# Oxygen potential of diluted steam over silicon

## Problem

A silicon wafer is oxidised at 1100 °C in steam diluted by nitrogen. The total pressure is held at 1 bar, and the steam enters with a partial pressure of 0.1 bar. Unless stated otherwise, no hydrogen or oxygen is added.

**Premises.** The gas is ideal and in internal equilibrium. Its species are H₂O, H₂, O₂ and N₂, and the nitrogen is inert. Silicon and SiO₂ are pure solids with unit activity. The Gibbs energies below are assumed values of a model system at the stated temperature, so the results belong to this model.

| Quantity | Symbol | Value |
|---|---|---|
| Temperature | $T$ | (1100 + 273.15) K = 1373.15 K |
| Gas constant | $R$ | 8.3145 J/(mol K) |
| Standard pressure | $p_0$ | 1 bar |
| Standard Gibbs energy of H₂O → H₂ + ½ O₂, per mole of H₂O (assumed) | $\Delta G_w^\circ$ | 170 kJ/mol |
| Standard affinity of Si + O₂ → SiO₂, per mole of O₂ (assumed) | $A^\circ=-\Delta G_{ox}^\circ$ | 660 kJ/mol |

**(a)** Derive the equilibrium oxygen pressure of slightly dissociated steam and evaluate it. Bound the error made by using the entering steam pressure. *(7 marks)*

**(b)** Find the oxygen potential $\Delta\mu_{O_2}=\mu_{O_2}-\mu_{O_2}^\circ$ and the driving force for oxidation of silicon. *(4 marks)*

**(c)** Show that the reaction of silicon with H₂O gives the same driving force as the reaction with O₂. *(3 marks)*

**(d)** The nitrogen is replaced by steam at the same total pressure. By how much does the driving force change? *(2 marks)*

**(e)** The nitrogen of the original mixture now carries 10 ppm of O₂ by mole. Find the new oxygen pressure and driving force. *(4 marks)*

## Solution

### (a) Oxygen pressure

For each gas species, $\mu_i=\mu_i^\circ+RT\ln(p_i/p_0)$. At fixed temperature and total pressure, equilibrium of

$$\mathrm{H_2O \rightleftharpoons H_2+\tfrac12 O_2}$$

requires $\mu_{H_2O}=\mu_{H_2}+\tfrac12\mu_{O_2}$. Inserting the chemical potentials gives

$$K=\frac{(p_{H_2}/p_0)\,(p_{O_2}/p_0)^{1/2}}{p_{H_2O}/p_0},\qquad K=\exp\!\left(-\frac{\Delta G_w^\circ}{RT}\right). \tag{1}$$

All hydrogen and oxygen molecules come from dissociated steam. Each O₂ is therefore accompanied by two H₂:

$$p_{H_2}=2p_{O_2}. \tag{2}$$

Substituting (2) into (1) yields

$$2\left(\frac{p_{O_2}}{p_0}\right)^{3/2}=K\,\frac{p_{H_2O}}{p_0},$$

and hence

$$\boxed{p_{O_2}=p_0\left(\frac{K\,p_{H_2O}}{2p_0}\right)^{2/3}} \tag{3}$$

In (3), $p_{H_2O}$ is the pressure of the steam that remains at equilibrium. For slight dissociation it is replaced by the entering pressure $p_w$.

**Numbers.** The thermal energy per mole is

$RT$ = 11.417 kJ/mol.

The equilibrium constant follows from the exponent:

$\Delta G_w^\circ/RT$ = (170 kJ/mol)/(11.417 kJ/mol) = 14.890,

$K$ = 3.41 × 10⁻⁷.

With $p_w/p_0$ = (0.1 bar)/(1 bar) = 0.100, the bracket in (3) is

$Kp_w/(2p_0)$ = 1.71 × 10⁻⁸.

Raising it to the power 2/3 and multiplying by $p_0$ gives

**$p_{O_2}$ = 6.63 × 10⁻⁶ bar = 0.663 Pa.**

By (2), the hydrogen pressure is $p_{H_2}$ = 1.33 Pa.

**Error bound.** Let $y=p_w/P$ be the mole fraction of steam in the entering gas, $P$ the total pressure, and $\alpha$ the dissociated fraction of the steam. One mole of entering gas becomes $1+y\alpha/2$ moles. The remaining steam has the pressure

$$p_{H_2O}=p_w\,\frac{1-\alpha}{1+y\alpha/2}.$$

Let $p_{O_2}^{(0)}$ be the value of (3) with $p_w$ inserted. The ratio of the full result to this value is

$$\frac{p_{O_2}}{p_{O_2}^{(0)}}=\left(\frac{1-\alpha}{1+y\alpha/2}\right)^{2/3}. \tag{4}$$

The ratio lies below 1. A number between 0 and 1 grows when it is raised to the power 2/3, so the ratio is larger than

$$\frac{1-\alpha}{1+y\alpha/2}\ge(1-\alpha)(1-y\alpha/2)\ge1-(1+y/2)\alpha.$$

It remains to bound $\alpha$. Putting the partial pressures into (1) gives

$$\alpha^{3/2}=\alpha_0^{3/2}(1-\alpha)(1+y\alpha/2)^{1/2},\qquad \alpha_0=\left(\frac{2K^2p_0}{p_w}\right)^{1/3}=\frac{2p_{O_2}^{(0)}}{p_w}.$$

Since $y\le1$, the square root is smaller than $1+\alpha$. The product of the last two factors is then smaller than $1-\alpha^2<1$, so $\alpha<\alpha_0$. Therefore

$$0<1-\frac{p_{O_2}}{p_{O_2}^{(0)}}<(1+y/2)\,\alpha_0. \tag{5}$$

Here $\alpha_0$ = 1.33 × 10⁻⁴, and the relative error is below 1.39 × 10⁻⁴. The assumption of slight dissociation is consistent with the result.

### (b) Oxygen potential and driving force

The oxygen potential follows from the definition of $\mu_{O_2}$ and from (3):

$$\Delta\mu_{O_2}=RT\ln\frac{p_{O_2}}{p_0}=\frac23\left[-\Delta G_w^\circ+RT\ln\frac{p_w}{2p_0}\right]. \tag{6}$$

The two contributions are

- from the dissociation energy: −(2/3)(170 kJ/mol) = −113.3 kJ/mol;
- from the steam pressure: (2/3)(11.417 kJ/mol) ln(0.0500) = −22.80 kJ/mol.

Their sum is

**$\Delta\mu_{O_2}$ = −136.1 kJ/mol.**

The driving force is the affinity $A=-\Delta G$ of

$$\mathrm{Si+O_2\rightarrow SiO_2},$$

taken per mole of O₂ for an advance so small that the gas composition stays fixed. With unit activities of the solids,

$$A=A^\circ+RT\ln\frac{p_{O_2}}{p_0}=A^\circ+\Delta\mu_{O_2}. \tag{7}$$

Thus

$A$ = 660 kJ/mol + (−136.1 kJ/mol),

**$A$ = 523.9 kJ/mol of O₂.**

A positive affinity means that oxidation lowers the Gibbs energy. The same conclusion follows from the oxygen pressure at which silicon and its oxide coexist. Setting $A=0$ in (7) gives

$$p_{eq}=p_0\exp\!\left(-\frac{A^\circ}{RT}\right),\qquad A=RT\ln\frac{p_{O_2}}{p_{eq}}.$$

In the model, $p_{eq}$ = 7.84 × 10⁻²⁶ bar, which is below the oxygen pressure of the steam.

### (c) Reaction with steam

The reaction

$$\mathrm{Si+2H_2O\rightarrow SiO_2+2H_2}$$

is the sum of Si + O₂ → SiO₂ and twice H₂O → H₂ + ½ O₂. Its affinity, per mole of SiO₂, is

$$A_{steam}=A^\circ-2\Delta G_w^\circ+2RT\ln\frac{p_{H_2O}}{p_{H_2}}.$$

By (1), $-\Delta G_w^\circ=RT\ln K$, and

$$K\,\frac{p_{H_2O}}{p_{H_2}}=\left(\frac{p_{O_2}}{p_0}\right)^{1/2}.$$

Hence

$$A_{steam}=A^\circ+2RT\ln\left(\frac{p_{O_2}}{p_0}\right)^{1/2}=A^\circ+RT\ln\frac{p_{O_2}}{p_0}=A.$$

Both reactions form one mole of SiO₂, so the two affinities refer to the same amount of oxide.

**Numerical check.** The pressure ratio is $p_{H_2O}/p_{H_2}$ = 7540, with the entering steam pressure in the numerator. The three terms are

660 kJ/mol − 2(170 kJ/mol) + 2(11.417 kJ/mol) ln(7540) = 523.9 kJ/mol,

in agreement with (b). The equality rests on the internal equilibrium of the gas, which links the three partial pressures through (1).

### (d) Undiluted steam

Replacing the nitrogen raises the entering steam pressure from $p_w$ to $P$. Equation (3) gives the ratio of oxygen pressures as

$$\left(\frac{P}{p_w}\right)^{2/3},$$

which equals 4.64. The oxygen pressure becomes 3.08 × 10⁻⁵ bar. From (7), the driving force changes by

$$\Delta A=\frac23RT\ln\frac{P}{p_w}.$$

**$\Delta A$ = (2/3)(11.417 kJ/mol) ln(10) = 17.5 kJ/mol of O₂.**

The driving force rises to 541.4 kJ/mol of O₂.

### (e) Oxygen in the nitrogen

The entering oxygen pressure is the oxygen fraction times the pressure of the nitrogen stream:

$p_a$ = (10 ppm)(1 bar − 0.1 bar) = 9.00 × 10⁻⁶ bar.

Relation (2) no longer holds. Dissociation adds one O₂ for two H₂, so for slight dissociation

$$p_{H_2}=2(p_{O_2}-p_a).$$

With this hydrogen pressure and $p_{H_2O}=p_w$, squaring (1) gives

$$4\left(\frac{p_{O_2}-p_a}{p_0}\right)^2\frac{p_{O_2}}{p_0}=\left(\frac{Kp_w}{p_0}\right)^2=4\left(\frac{p_{O_2}^{(0)}}{p_0}\right)^3.$$

Define $u=p_{O_2}/p_{O_2}^{(0)}$ and $s=p_a/p_{O_2}^{(0)}$. Then

$$u\,(u-s)^2=1,\qquad u>s. \tag{8}$$

For $u>s$ the left side rises from 0 without bound, so there is one solution. At $u=1+s$ the left side equals $1+s$, which exceeds 1. The solution therefore obeys $u<1+s$: the oxygen pressure is smaller than the sum of the entering oxygen and the oxygen of part (a), because added oxygen suppresses dissociation.

The oxygen pressure that follows from (8) is plotted against the O₂ fraction in the nitrogen, at 1100 °C, a total pressure of 1 bar and an entering steam pressure of 0.1 bar. It lies between the entering oxygen pressure $p_a$ and the sum $p_{O_2}^{(0)}+p_a$. As oxygen is added, it falls further below the sum and approaches $p_a$.

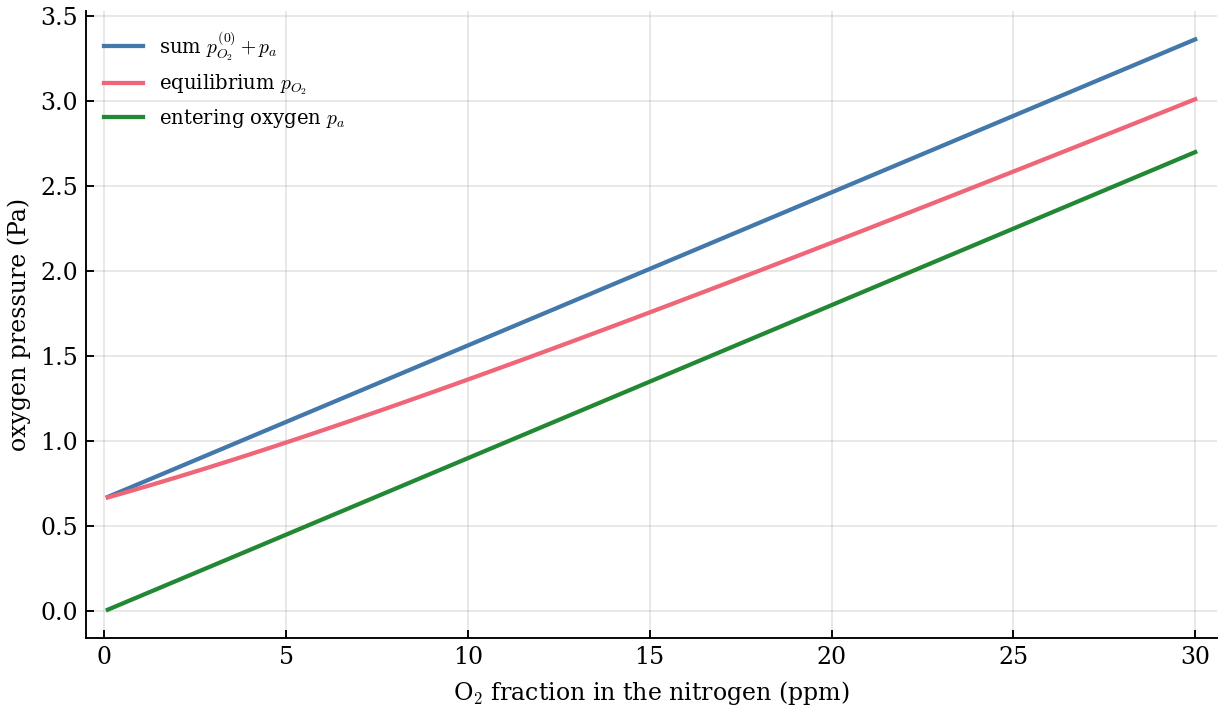

Here $s$ = 1.357, and the numerical solution of (8) is $u$ = 2.055. Hence

**$p_{O_2}$ = 2.055 × (6.63 × 10⁻⁶ bar) = 1.36 × 10⁻⁵ bar.**

The driving force increases by

$RT\ln u$ = (11.417 kJ/mol) ln(2.055) = 8.22 kJ/mol,

so that **$A$ = 532.1 kJ/mol of O₂.**

## Summary of results

| Entering gas | $p_{O_2}$ (bar) | $\Delta\mu_{O_2}$ (kJ/mol) | $A$ (kJ/mol of O₂) |
|---|---|---|---|
| Diluted steam | 6.63 × 10⁻⁶ | −136.1 | 523.9 |
| Undiluted steam | 3.08 × 10⁻⁵ | −118.6 | 541.4 |
| Diluted steam with O₂ in the nitrogen | 1.36 × 10⁻⁵ | −127.9 | 532.1 |